Fusing current of a bond wire cooled at its ends: may I use the resistivity at pad temperature?

QUESTION

A round bond wire, 2 mm long and 25 µm in diameter, spans two pads in vacuum. Both pads are held at T₀ = 300 K. I treat the wire as a model metal with an assumed constant thermal conductivity k = 300 W/(m K) and an assumed melting temperature Tₘ = 1300 K. Its resistivity follows the Wiedemann–Franz law, ρ = L₀T/k, and heat leaves through the two ends alone.

Which steady current brings the hottest point of the wire to Tₘ? May I use the resistivity at 300 K along the whole wire, so that the heat source is constant?

ANSWER

No. With the resistivity that belongs to each local temperature, the fusing current is

    Iₘ = [2kA/(L√L₀)] arccos(T₀/Tₘ) = 1.26 A.

The resistivity at pad temperature gives 2.43 A instead, which is 93 percent too high. Both currents belong to the model wire with the assumed k and Tₘ.

Conventions and premises

L is the length of the wire, A = πd²/4 its cross-section and d its diameter. The coordinate x runs along the wire from its midpoint, so the ends lie at x = ±L/2. All temperatures are absolute. L₀ is the Lorenz number, taken at its Sommerfeld value:

    L₀ = (π²/3)(k_B/e)² = 2.44 × 10⁻⁸ V²/K².

The temperature is uniform over each cross-section, Thomson heat is left out, and the side of the wire exchanges no heat. Melting starts when the midpoint reaches Tₘ. A prime denotes d/dx.

WRONG ATTEMPT: the following five lines lead to a wrong current

(W1) In the steady state, conduction carries away the Joule heat of each slice:

    kA T″ + I²ρ/A = 0.

(W2) The resistivity is set to its value at the pads for every x:

    ρ = ρ₀ = L₀T₀/k = 2.44 × 10⁻⁸ Ω m.

(W3) The source is then constant, and the profile with T = T₀ at both ends is a parabola:

    T(x) = T₀ + [I²ρ₀/(2kA²)] (L²/4 − x²).

(W4) The rise at the midpoint is

    T(0) − T₀ = I²ρ₀L²/(8kA²).

(W5) Setting T(0) = Tₘ and solving for the current gives

    I_w = (A/L) √[8k(Tₘ − T₀)/ρ₀]
        = [2kA/(L√L₀)] √[2(Tₘ/T₀ − 1)]
        = 2.43 A.    (wrong)

The symptom

Take the parabola at the current I_w and ask how much heat the wire produces under the law stated in the question.

The mean of the parabola over the length is T₀ + (2/3)(Tₘ − T₀), here 967 K. The resistivity is proportional to T, so the total Joule heat is proportional to this mean. The heat that the parabola conducts into the pads equals the Joule heat of a wire that is at T₀ throughout. Hence

    heat produced / heat conducted away = (T₀ + 2Tₘ)/(3T₀) = 3.22.

In a steady state this ratio must be 1. The attempt's own profile therefore fails the energy balance from which it was meant to follow.

The faulty line

The error is in (W2). Line (W1) is a correct balance for constant k, and (W3) to (W5) follow correctly from a constant source. But ρ = L₀T₀/k holds where T = T₀, which is at the two ends. At the midpoint of a wire about to melt, the law gives L₀Tₘ/k, which is 4.33 times the value used.

The mended derivation

Put ρ = L₀T/k into (W1) and divide by kA:

    T″ + q²T = 0,    q = I√L₀/(kA).    (1)

The source now grows with the temperature it creates. The general solution is a cos(qx) + b sin(qx). Equal temperatures at x = ±L/2 require b sin(qL/2) = 0, so b = 0 as long as 0 < qL/2 < π/2. The condition T(L/2) = T₀ then fixes a:

    T(x) = T₀ cos(qx)/cos(qL/2).    (2)

The cosine is largest at x = 0, so the midpoint is the hottest point:

    T(0) = T₀/cos(qL/2).    (3)

This temperature rises steadily with the current while qL/2 < π/2. It reaches Tₘ when cos(qL/2) = T₀/Tₘ, that is, when qL/2 = arccos(T₀/Tₘ). With q from (1),

    Iₘ = [2kA/(L√L₀)] arccos(T₀/Tₘ).    (4)

It helps to name the prefactor I₁ = 2kA/(L√L₀), because then qL/2 = I/I₁. For the model wire I₁ = 0.942 A and arccos(T₀/Tₘ) = 1.34, so Iₘ = 1.26 A.

A second route, through the voltage

Let u(x) be the magnitude of the voltage between the midpoint and the point x > 0. By symmetry no heat crosses the midpoint. All Joule heat produced between 0 and x therefore flows outwards at x:

    −kA T′ = I u.

Ohm's law with the Wiedemann–Franz resistivity reads

    u′ = I L₀T/(kA).

Multiply the first equation by L₀T/(kA) and use the second to replace I L₀T/(kA) by u′. This gives L₀TT′ = −uu′, and integration from the midpoint, where u = 0 and T = Tₘ, yields

    L₀T² + u² = L₀Tₘ².

At each end T = T₀ and u is half the total voltage V. At the onset of melting, then,

    V = 2√[L₀(Tₘ² − T₀²)] = 0.395 V.    (5)

Neither the length nor the cross-section appears in (5). The steps leading to it also hold if k depends on temperature, provided ρ = L₀T/k still holds at each temperature.

The current follows from −kA T′ = I u with u = √[L₀(Tₘ² − T²)]. Separate the variables and integrate over half the wire:

    I L/2 = A ∫ k dT/√[L₀(Tₘ² − T²)],    T from T₀ to Tₘ.

For constant k the integral is (k/√L₀) arccos(T₀/Tₘ), and (4) comes back.

The attempt predicts a voltage I_wρ₀L/A = √[8L₀T₀(Tₘ − T₀)] = 0.242 V. The difference of the squares is

    V² − (I_wρ₀L/A)² = 4L₀(Tₘ − T₀)²,

which is positive. So the slip puts the fusing voltage too low while it puts the fusing current too high.

Why the slip overestimates the current for every Tₘ > T₀

Write θ = arccos(T₀/Tₘ), which lies between 0 and π/2. Since Tₘ/T₀ − 1 = 1/cos θ − 1 = 2 sin²(θ/2)/cos θ, the ratio of the two currents is

    I_w/Iₘ = [sin(θ/2)/(θ/2)] / √(cos θ).    (6)

Let y = θ/2. From tan y > y it follows that (sin y/y)² > cos²y, and cos²y > cos²y − sin²y = cos θ. The ratio (6) is therefore greater than 1.

For a small rise, expansion of (6) gives I_w/Iₘ = 1 + 5θ²/24 + …, and θ² = 2(Tₘ/T₀ − 1) to leading order. Hence

    I_w/Iₘ = 1 + (5/12)(Tₘ/T₀ − 1) + … .

The two answers agree in the limit Tₘ → T₀, where the resistivity has no room to change.

The size of the error in this wire

    fusing current, correct:    1.26 A
    fusing current, attempt:    2.43 A
    ratio:                      1.93

The midpoint temperature shows how the error builds up. The correct value is T₀/cos(I/I₁), and the attempt gives T₀[1 + (I/I₁)²/2]:

    current      correct      attempt
    0.4 A        329 K        327 K
    0.8 A        454 K        408 K
    1.2 A        1020 K        543 K

Suppose a designer takes the attempt's fusing current and allows half of it. The attempt promises a midpoint at T₀ + (Tₘ − T₀)/4 = 550 K. Equation (3) gives 1090 K. The intended factor of 2 between operating and fusing current is in truth a factor of 1.04.

Could one keep the parabola and insert the resistivity at its own mean temperature, 967 K? That replaces T₀ by the mean in ρ₀ and gives 1.36 A. The excess shrinks to 7.5 percent, but the source is still uniform where it should be strongest at the midpoint.

At the attempt's current there is no steady state

As Tₘ/T₀ grows, the arccosine in (4) approaches π/2. The fusing current of this wire therefore stays below

    πkA/(L√L₀) = 1.48 A,    (7)

however high the melting temperature. The attempt's 2.43 A lies above this ceiling.

The two fusing currents start together at Tₘ = T₀ and then separate: the correct one flattens below the ceiling (7), while the attempt's keeps climbing and crosses it. Both are plotted against the melting temperature for a wire 2 mm long and 25 µm in diameter, with T₀ = 300 K and k = 300 W/(m K) held fixed. The vertical line marks the assumed Tₘ = 1300 K of the model wire.

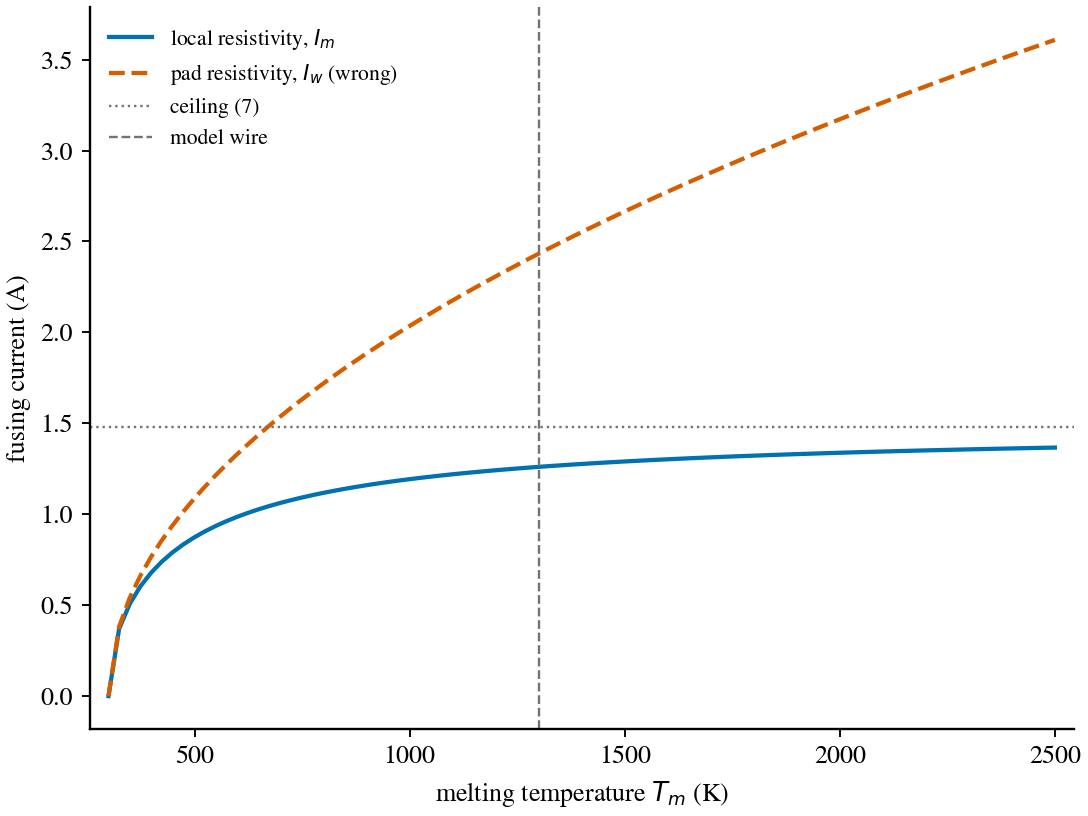

To see what happens there, let the temperature depend on time t. With a constant heat capacity C per volume,

    C ∂T/∂t = k ∂²T/∂x² + kq²T.    (8)

Form the mean temperature M with the weight cos(πx/L), which is positive inside the wire and zero at its ends. Two integrations by parts turn (8) into

    C dM/dt = k [π²T₀/L² + (q² − π²/L²) M].    (9)

If q ≥ π/L, the right-hand side is positive for every M > 0. M keeps rising and no steady profile exists. The condition q = π/L is the ceiling (7).

Now switch on I_w with the whole wire at T₀, so that M = T₀ at the start. A weighted mean cannot exceed the highest temperature, so the hottest point reaches Tₘ no later than M would. Write g = q² − π²/L², with q taken at I_w. Integration of (9) gives the upper bound

    t = [C/(kg)] ln{[π²T₀/L² + gTₘ]/(q²T₀)}.

With an assumed C = 2.5 J/(cm³ K), the model wire starts to melt within 2.25 ms. The attempt had described this current as the edge of safe steady operation.

Below Iₘ the same equation confirms that (4) is a safe limit for a wire switched on from T₀. The difference D between the steady profile (2) and T(x, t) obeys (8) with D = 0 at the ends. It starts non-negative, and by the maximum principle it stays so. The wire never gets hotter than its steady profile, whose midpoint is below Tₘ.

What the vacuum leaves out

Vacuum removes cooling by gas, while radiation from the side remains possible. Its size can be bounded from the solution. No point of the profile is hotter than Tₘ, so a grey side radiates at most

    σTₘ⁴πdL = 25.4 mW,

where σ is the Stefan–Boltzmann constant. The Joule power at the onset of melting is VIₘ = 498 mW. The radiated power of this profile is thus at most 5.1 percent of the power that the ends carry away.

Result

For constant k, ρ = L₀T/k, both ends at T₀ and no side loss, the wire starts to melt at Iₘ = [2kA/(L√L₀)] arccos(T₀/Tₘ). The repair is one line: let ρ follow the local T before solving the heat equation, and the parabola becomes a cosine.